OPENING OR CLOSURE OF FACETED PITS IN THICK GaN: SOLUTION KEY

Premises and conventions

A GaN layer grows with a flat basal surface that contains a pit. The basal surface advances along its normal at speed v_c > 0, and each pit facet advances along its own normal at speed v_f ≥ 0. Both normals point from the crystal into the gas. The facets make the angle A with the basal plane, where 0 < A < π/2, and angles in formulas are in radians. The width w is the distance between the top edges of two opposite facets, measured perpendicular to those edges. The two facets meet in a sharp bottom at depth d below the basal surface. No further facet appears, and the speeds are constant unless a part states otherwise.

The layer thickness added since time t = 0 is h = v_c t. The initial width and depth are w₀ and d₀.

PART 1. The rate law (5 marks)

Task: derive dw/dt and the condition for closure.

Solution. Take x horizontal from the pit axis and z upward from the initial basal surface. The right-hand facet has the unit normal (−sin A, cos A). It passes through x = w₀/2, z = 0 at t = 0, so its later position is

−x sin A + z cos A = v_f t − (w₀/2) sin A.

The top edge also lies on the basal surface z = v_c t. Inserting this height gives

x = w₀/2 + t (v_c cos A − v_f)/sin A.

The left-hand edge is the mirror image, and w = 2x. Therefore

dw/dt = 2(v_c cos A − v_f)/sin A.

Since sin A > 0, the sign is that of v_c cos A − v_f:

v_f < v_c cos A: the pit opens.
v_f = v_c cos A: the width is constant.
v_f > v_c cos A: the pit closes.

The bottom lies at x = 0. The facet equation gives its height as z = v_f t/cos A − (w₀/2) tan A, so it rises at v_f/cos A. The depth is the basal height minus this height:

d = (w/2) tan A,  dd/dt = v_c − v_f/cos A.

Width and depth thus reach zero together.

PART 2. Dimensional analysis (5 marks)

Task: reduce the problem to the fewest dimensionless variables.

Solution. The rate dw/dt depends on two speeds and one angle. Dividing by 2v_c leaves a function of two pure numbers, A and ρ = v_f/v_c:

G = (dw/dt)/(2v_c) = (cos A − ρ)/sin A.

With h in place of time, w = w₀ + 2Gh. At fixed ρ, multiplying both growth speeds by the same factor changes the duration of the process but leaves the width at a given thickness unchanged.

A further reduction follows from measuring the facet speed against its balance value:

σ = v_f/(v_c cos A) = ρ/cos A.

Then G = (1 − σ) cot A. Since d₀ = (w₀/2) tan A,

w/w₀ = d/d₀ = 1 + (1 − σ)h/d₀.

The angle has dropped out of the scaled law. Pits with the same σ and the same h/d₀ have the same relative width. For σ > 1 the closure thickness follows from w = 0:

h_c = d₀/(σ − 1).

PART 3. Slow and fast facets (6 marks)

Task: find the limits in v_f and v_c, their corrections and the crossover.

Solution.

Slow facets, σ ≪ 1. The leading rate is dw/dt = 2v_c cot A. The bottom stands still while the basal surface rises, so d = d₀ + h. The correction to the rate is −2v_f/sin A, which is −σ relative to the leading term. The rate is linear in v_f, so the series ends there.

Fast facets, σ ≫ 1. The leading rate is dw/dt = −2v_f/sin A. The correction is +2v_c cot A, which is −1/σ relative to the leading term. This is also the limit v_c → 0 at fixed v_f. The closure thickness expands as

h_c = (d₀/σ)(1 + 1/σ + 1/σ² + …).

Crossover of the rate. The two contributions have equal magnitude at σ = 1, where they cancel. The crossover between the regimes is therefore the balance point itself.

Crossover of the closure thickness. At σ = 2 the closure thickness equals the initial depth. For 1 < σ < 2 it is larger than d₀, and it diverges as 1/(σ − 1) towards balance. For σ > 2 it is smaller than d₀.

Near balance the closure thickness also becomes sensitive to the speeds. Differentiation at fixed d₀ gives

(dh_c/h_c)/(dσ/σ) = −σ/(σ − 1).

The magnitude tends to 1 for fast facets and grows without bound as σ → 1 from above.

PART 4. Shallow and steep facets (8 marks)

Task: vary A at fixed ρ, and treat ρ below, at and above 1.

Solution. The derivative of G with respect to A is

dG/dA = (ρ cos A − 1)/sin²A.

Case 0 < ρ < 1. The derivative is negative at every angle in the range. G falls from large positive values to −ρ and crosses zero once, at A* = arccos ρ. Facets shallower than A* open the pit, and steeper ones close it.

For small A, expansion of cos A and 1/sin A gives

G = (1 − ρ)/A − (2 + ρ)A/6 + …

The two terms shown have equal magnitude at

A₁ = √[6(1 − ρ)/(2 + ρ)].

This angle estimates the end of the shallow regime. As ρ → 1 it tends to √[2(1 − ρ)], the leading form of the balance angle. With u = 1 − ρ, the balance angle and its first correction are

A* = √(2u) (1 + u/12 + …).

For steep facets put A = π/2 − δ. Then

G = (sin δ − ρ)/cos δ = −ρ + δ − ρδ²/2 + …

The limit δ → 0 is closure by vertical walls, dw/dt = −2v_f, in which v_c has no part. The first two terms cancel at δ = ρ. The full balance condition sin δ = ρ gives δ = ρ + ρ³/6 + … for small ρ.

Case ρ = 1. Here G = −tan(A/2), so the pit closes at every angle in the range. For small A the rate tends to zero as −A/2, and h_c = w₀/[2 tan(A/2)] grows as w₀/A at fixed w₀.

Case ρ > 1. G is negative throughout. The derivative changes from positive to negative at cos A = 1/ρ, so G has a maximum there:

G_max = −√(ρ² − 1).

This is the slowest closure at the given ρ. The largest closure thickness at fixed w₀ is w₀/[2√(ρ² − 1)]. On the shallow side, h_c tends to w₀A/[2(ρ − 1)]. For ρ slightly above 1 the maximum lies near A = √[2(ρ − 1)], where the speed excess ρ − 1 equals the geometric term A²/2. This is the crossover between closure driven by the speed excess and closure driven by the tilt.

The plot below shows G against the facet angle A, with ρ held fixed along each curve. For ρ < 1 the curves cross zero at the balance angle A*, which is smaller for the larger ρ. For ρ = 1 the curve stays below zero and falls steadily, while for ρ > 1 it passes through a maximum below zero, the slowest closure.

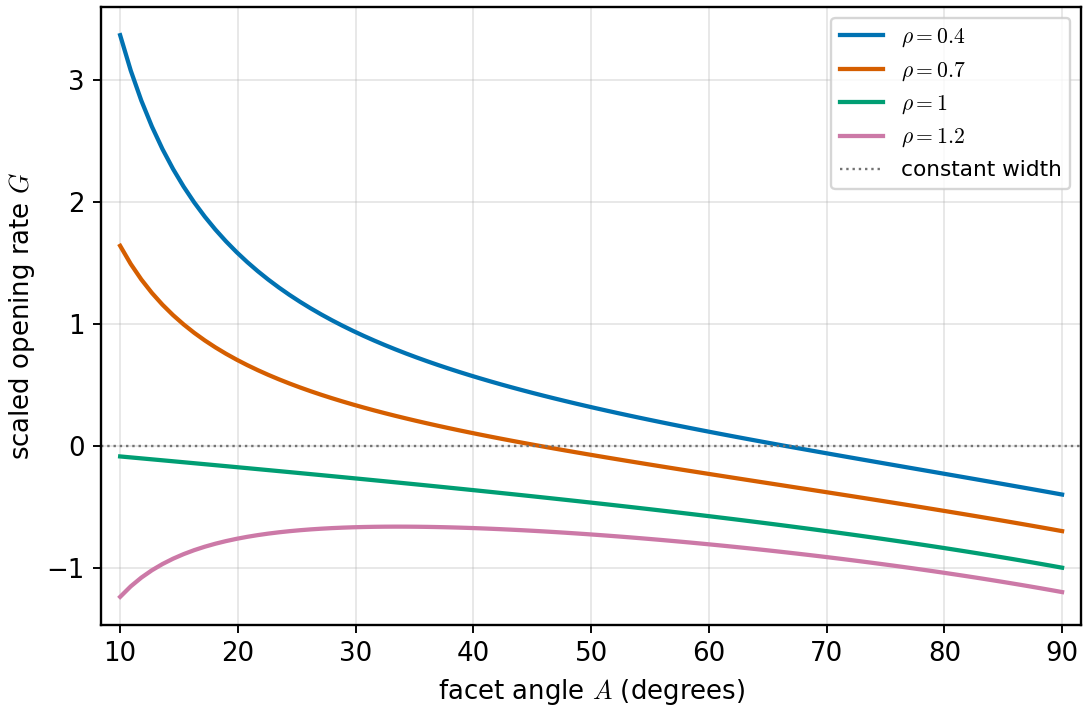

PART 5. Thin and thick layers: holding a pit open (6 marks)

Task: find the thickness crossover and the tolerances for a maintained pit.

Solution. From the scaled law, the width changes by one initial width after

h_x = d₀/|1 − σ|.

For h ≪ h_x the width is w₀, with the relative correction (1 − σ)h/d₀. For an opening pit with h ≫ h_x the width is 2Gh, with the relative correction w₀/(2Gh) = h_x/h. The initial width is then a small part of the total. For a closing pit h_x = h_c, and the pit ends there.

Let the width be allowed to change by at most Δw over the thickness H. The condition is |G| ≤ g, where

g = Δw/(2H).

At fixed A this allows a deviation of the speed ratio from cos A of at most

|δρ| = g sin A.

At fixed ρ = cos A, a change of the facet angle by δA gives

G = −δA + (cot A/2)(δA)² + …

To second order, the limits are therefore

steepening: g + (cot A/2)g²,
flattening: g − (cot A/2)g².

To leading order both tolerances scale as Δw/H. Doubling the thickness at fixed Δw halves the permitted deviation.

PART 6. Gathering dislocations (6 marks)

Task: find the thickness needed to bring dislocations to the pit axis.

Solution. The following line rule is assumed. Under the basal surface a dislocation runs along the basal normal. Once its end lies on a facet, it runs parallel to the basal plane, within the section perpendicular to the top edges, towards the pit axis.

At a fixed height z the facet equation gives dx/dt = −v_f/sin A. A line that starts at the rim has to cover w₀/2, so it reaches the axis after the thickness

h_g = w₀ sin A/(2ρ) = d₀/σ.

Three consequences follow.

Closing pit, σ > 1. Here h_g < h_c, because 1/σ < 1/(σ − 1). Lines from the initial opening reach the axis before the pit closes. The width left at h_g is w₀/σ.

Steady pit, σ = 1. Here h_g = d₀. The rim stays in place, so the pit gathers the lines of its initial opening and takes none from the surrounding basal surface.

Opening pit, 0 < σ < 1. The rim moves outward and captures new lines. A line captured at thickness h′ starts on the rim, when the pit depth is d₀ + (1 − σ)h′. It needs the further thickness [d₀ + (1 − σ)h′]/σ. It arrives by the final thickness H if

h′ ≤ σH − d₀.

The right-hand side is the final height of the pit bottom above the initial basal surface. If it is negative, even the rim lines of the initial opening have not all arrived.

As σ → 0 the gathering thickness diverges as 1/σ. Slow facets widen the captured region but delay the arrival of its lines at the axis.

PART 7. Alternating two growth modes (4 marks)

Task: maintain the mean width by alternating an opening mode σ₁ < 1 with a closing mode σ₂ > 1 at the same v_c and A.

Solution. Let f be the fraction of each cycle's thickness grown in the opening mode. The width returns to its starting value if f(1 − σ₁) + (1 − f)(1 − σ₂) = 0, so

f = (σ₂ − 1)/(σ₂ − σ₁).

Since v_c is the same in both modes, f is also the fraction of time. If each cycle starts with the opening mode, the width stays between w₀ and w₀ + Δw when the cycle thickness is

L = Δw tan A/[2f(1 − σ₁)].

If σ₁ → 1 at fixed σ₂, then f → 1 and L diverges as 1/(1 − σ₁). If σ₂ → 1 at fixed σ₁, then f → 0 and L diverges as 1/(σ₂ − 1).

PART 8. Numbers for a maintained GaN pit (8 marks)

Task: evaluate the results for a model pit used to gather dislocations.

Data. The initial width is 200 µm, the added thickness is H = 1000 µm and the allowed width change is Δw = 20 µm. The facet angle A = 60°, the basal speed v_c = 30 nm/s and the facet speeds 12 nm/s (mode 1) and 21 nm/s (mode 2) are assumed. The results below belong to this model.

Balance. The initial depth is d₀ = 173 µm. The pit keeps its width at v_f = 15 nm/s.

Quantity | Mode 1 | Mode 2
ρ | 0.400 | 0.700
σ | 0.800 | 1.40
dw/dt (nm/s) | 6.93 | −13.9
Balance angle arccos ρ (degrees) | 66.4 | 45.6
Shallow-facet estimate A₁ (degrees) | 70.2 | 46.8
Gathering thickness h_g (µm) | 217 | 124

Mode 1 opens the pit, and its balance angle lies above A. Mode 2 closes the pit, and its balance angle lies below A.

Mode 1 held throughout. The crossover thickness is h_x = 866 µm, which is less than H. The final width is 431 µm. Lines captured up to h′ = 627 µm have reached the axis at the end. The pit was 345 µm wide when the last of these was captured.

Mode 2 held throughout. The pit closes at h_c = 433 µm, after 1.44 × 10⁴ s. This is less than H, so mode 2 alone does not maintain the pit. The sensitivity −σ/(σ − 1) is −3.50: to first order, a 1 % rise in σ lowers h_c by 3.50 %.

One constant mode at balance. The tolerance on the speed ratio is |δρ| = 0.00866, or 1.73 % of its balance value. The angle may steepen by 0.5746° or flatten by 0.5713°.

Alternation. The opening mode takes the fraction f = 0.667 of each cycle. The cycle thickness that uses the full allowed width change is L = 130 µm, grown in 4330 s.

Final result: dw/dt = 2(v_c cos A − v_f)/sin A. With constant speeds, the pit closes if and only if v_f > v_c cos A, at the added thickness d₀/(σ − 1).